The model and its signs. Take the π system of cyclobutadiene as four orthonormal orbitals φ₁ to φ₄, numbered round a square, with one electron in each. A covalent structure is the antisymmetrized product of φ₁(1)φ₂(2)φ₃(3)φ₄(4) with a spin function. A bond is the unnormalized singlet pair

[ab] = α(a)β(b) − β(a)α(b) = −[ba],

drawn as a chord from a to b. A chord shows no sign, so every pair in a diagram is read with the smaller label first. Two bonds need four electrons, which makes this the smallest system in which bonds can cross. Its three pairings are the Kekulé structures A = [1 2][3 4] and B = [1 4][2 3] and the crossed structure X = [1 3][2 4].

Where the identity comes from. Form a 3 × 3 determinant with columns for electrons b, c, d and rows α, α, β, and another with rows β, α, β. Each has a repeated row and vanishes. Expansion along the first row gives

α(b)[cd] + α(c)[db] + α(d)[bc] = 0,
β(b)[cd] + β(c)[db] + β(d)[bc] = 0.

Subtract β(a) times the first equation from α(a) times the second:

[ab][cd] + [ac][db] + [ad][bc] = 0.   (1)

For a < b < c < d the middle term is the crossed one. Turning [db] into −[bd] gives the uncrossing rule

[ac][bd] = [ab][cd] + [ad][bc].   (2)

The rule written out. With the electrons in the order 1, 2, 3, 4, the coefficients of the spin products are:

      ααββ  αβαβ  αββα  βααβ  βαβα  ββαα
A       0     1    −1    −1     1     0
B       1    −1     0     0    −1     1
X       1     0    −1    −1     0     1

Column by column, X = A + B. Antisymmetrization is linear, so the complete structures, before normalization, obey the same relation.

Three structures in one plane. Each row has squared norm 4, while ⟨A|B⟩ = −2 and ⟨A|X⟩ = ⟨B|X⟩ = 2. The overlap matrix of A/2, B/2 and X/2 has eigenvalues 0, 3/2 and 3/2. The Kekulé vectors enclose the angle 2π/3, and X bisects it. If the second Kekulé structure is instead written cyclically, B′ = [2 3][4 1] = −B, the same relation reads X = A − B′.

The general statement. Let N electrons have total spin S and projection M = S, in units of ħ. Form g = N/2 − S pairs and give the remaining electrons spin α. The spin raising operator annihilates every factor, so the product has spin S. Place the labels in order on a circle, add a pole p with label N + 1, and join each unpaired electron to it. Setting α(p) = 0 and β(p) = 1 gives [ap] = α(a), so rule (2) covers these chords too. A Rumer diagram has no crossing chords; meeting at the pole does not count as crossing. Rumer's theorem says that these diagrams give a basis of the spin functions with spin S and M = S, of dimension

f(N,S) = C(N,g) − C(N,g−1),   (3)

where C is the binomial coefficient and C(N,−1) = 0.

Why uncrossing stops. Two crossing chords are the diagonals of a convex quadrilateral, and rule (2) replaces them by one or the other pair of opposite sides. By the triangle inequality at the crossing point, either pair is shorter in total than the diagonals. Each step thus lowers the total chord length in both new diagrams. There are finitely many diagrams, so the process ends in a sum of Rumer diagrams. On a square of unit side, one step takes the length from 2.83 to 2.

From diagrams to paths. Read the electrons from 1 to N. Write + for an unpaired electron or the first end of a bond, and − for the second end. Every − follows its own +, so the running sum is never negative. Half this sum ends at S and traces a branching path, the sequence of intermediate spins obtained by coupling the electrons one at a time.

Conversely, read a path from the left, join each − to the nearest preceding + that is still free, and join the leftover + signs to the pole. No chords cross, because the electrons between the ends of each new bond are already paired among themselves. Every bond of a Rumer diagram has this property, so the two constructions undo each other. On the square, A belongs to + − + − and B to + + − −.

Counting the paths. There are C(N,g) sequences with g minus signs. In those whose running sum reaches −1, reverse all signs after the first such point. This maps them one-to-one onto the sequences with g − 1 plus signs, of which there are C(N,g−1). The remaining sequences are the paths, and their number is (3).

Why the diagrams are independent. Order the spin products alphabetically, α before β. The earliest product in a Rumer function has α at the first end of every bond and coefficient +1: it is the path with α for + and β for −. Different diagrams therefore have different leading products. In a combination with nonzero coefficients, the earliest of these leading products occurs in a single function and cannot cancel. In the table B leads with ααββ, which is absent from A.

Why none is missing. There are C(N,g) spin products with M = S and C(N,g−1) with M = S + 1. Every multiplet of spin above S contributes one state to each set, and a multiplet of spin S contributes one to the first set alone. The number of spin-S multiplets is therefore (3). The Rumer functions are independent and equally numerous, which proves the theorem.

For the square, f(4,0) = 2, f(4,1) = 3 and f(4,2) = 1, and these singlets, triplets and quintet hold all 16 spin states. Three singlet pairings minus one relation leave the plane found above. For N = 6 the (N − 1)!! = 15 pairings span 5 dimensions, and for N = 8 the 105 pairings span 14.

Where the Hamiltonian needs the rule. Let Pab exchange spins a and b, so that Qab = (1 − Pab)/2 projects onto their singlet. Take the model Hamiltonian

H = −J(Q₁₂ + Q₂₃ + Q₃₄ + Q₁₄) − J′(Q₁₃ + Q₂₄),

with edge and diagonal couplings J > J′ ≥ 0. Relabelling the pairs gives

P₁₂A = −A,  P₂₃A = X,  P₁₃A = −B,
P₁₂B = X,  P₂₃B = −B,  P₁₃B = −A.

On A and B, the exchanges P₃₄, P₁₄ and P₂₄ act like P₁₂, P₂₃ and P₁₃ respectively. Edge exchanges thus generate the crossed structure, and X = A + B closes the equations:

HA = −(2J + J′)A + (J − J′)B,
HB = (J − J′)A − (2J + J′)B.

Their difference and sum give the two normalized singlets,

G = (A − B)/√12,  E = −3J,
X/2 = (A + B)/2,  E = −J − 2J′.

The crossed structure is itself the upper singlet, 2(J − J′) above G. A single Kekulé structure has mean energy −(5J + J′)/2, so resonance lowers the energy by (J − J′)/2. If all three structures are kept, the secular determinant vanishes for every E, because its third row is the sum of the first two.

For assumed couplings J = 1.5 eV and J′ = 0.2 eV, the model's singlets lie at −4.50 eV and −1.90 eV, a gap of 2.60 eV. One Kekulé structure has −3.85 eV, and the resonance stabilization is 0.65 eV.

The energy of G stays flat at −4.50 eV as the diagonal coupling J′ grows at fixed J = 1.5 eV, while that of the crossed structure X falls to meet it in the limit J′ = J. The mean energy of a single Kekulé structure always lies a quarter of the way from the lower singlet to the upper, so the gap and the resonance stabilization vanish together when edges and diagonals are coupled equally.

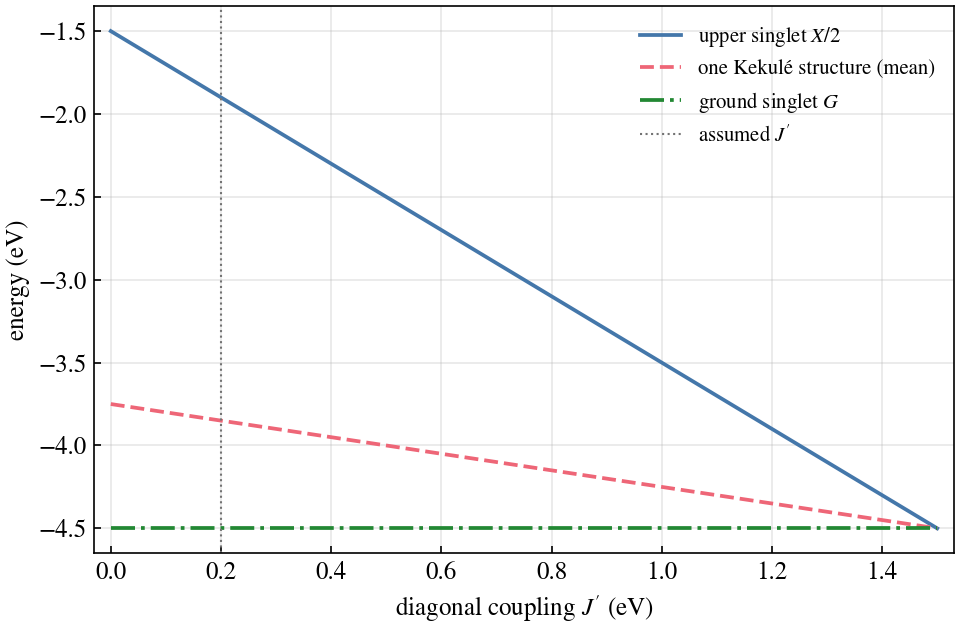

A path can label two different functions. The path + + − − prescribes spin 1 for electrons 1 and 2, yet its Rumer function B is not symmetric under P₁₂. The symmetric combination is A + 2B. The orthonormal functions of successive coupling are therefore, up to sign, A/2 and (A + 2B)/√12, the second being B orthogonalized to A.

Weights depend on the basis. The Chirgwin–Coulson weight of a structure Φ with coefficient c in G is c⟨Φ|G⟩. In the Rumer basis, A and B each have weight 1/2. The pair A, X is also a basis, in which G = (A − X/2)/√3. Since ⟨X|G⟩ = 0, the same state now has weight 1 on A and weight 0 on X.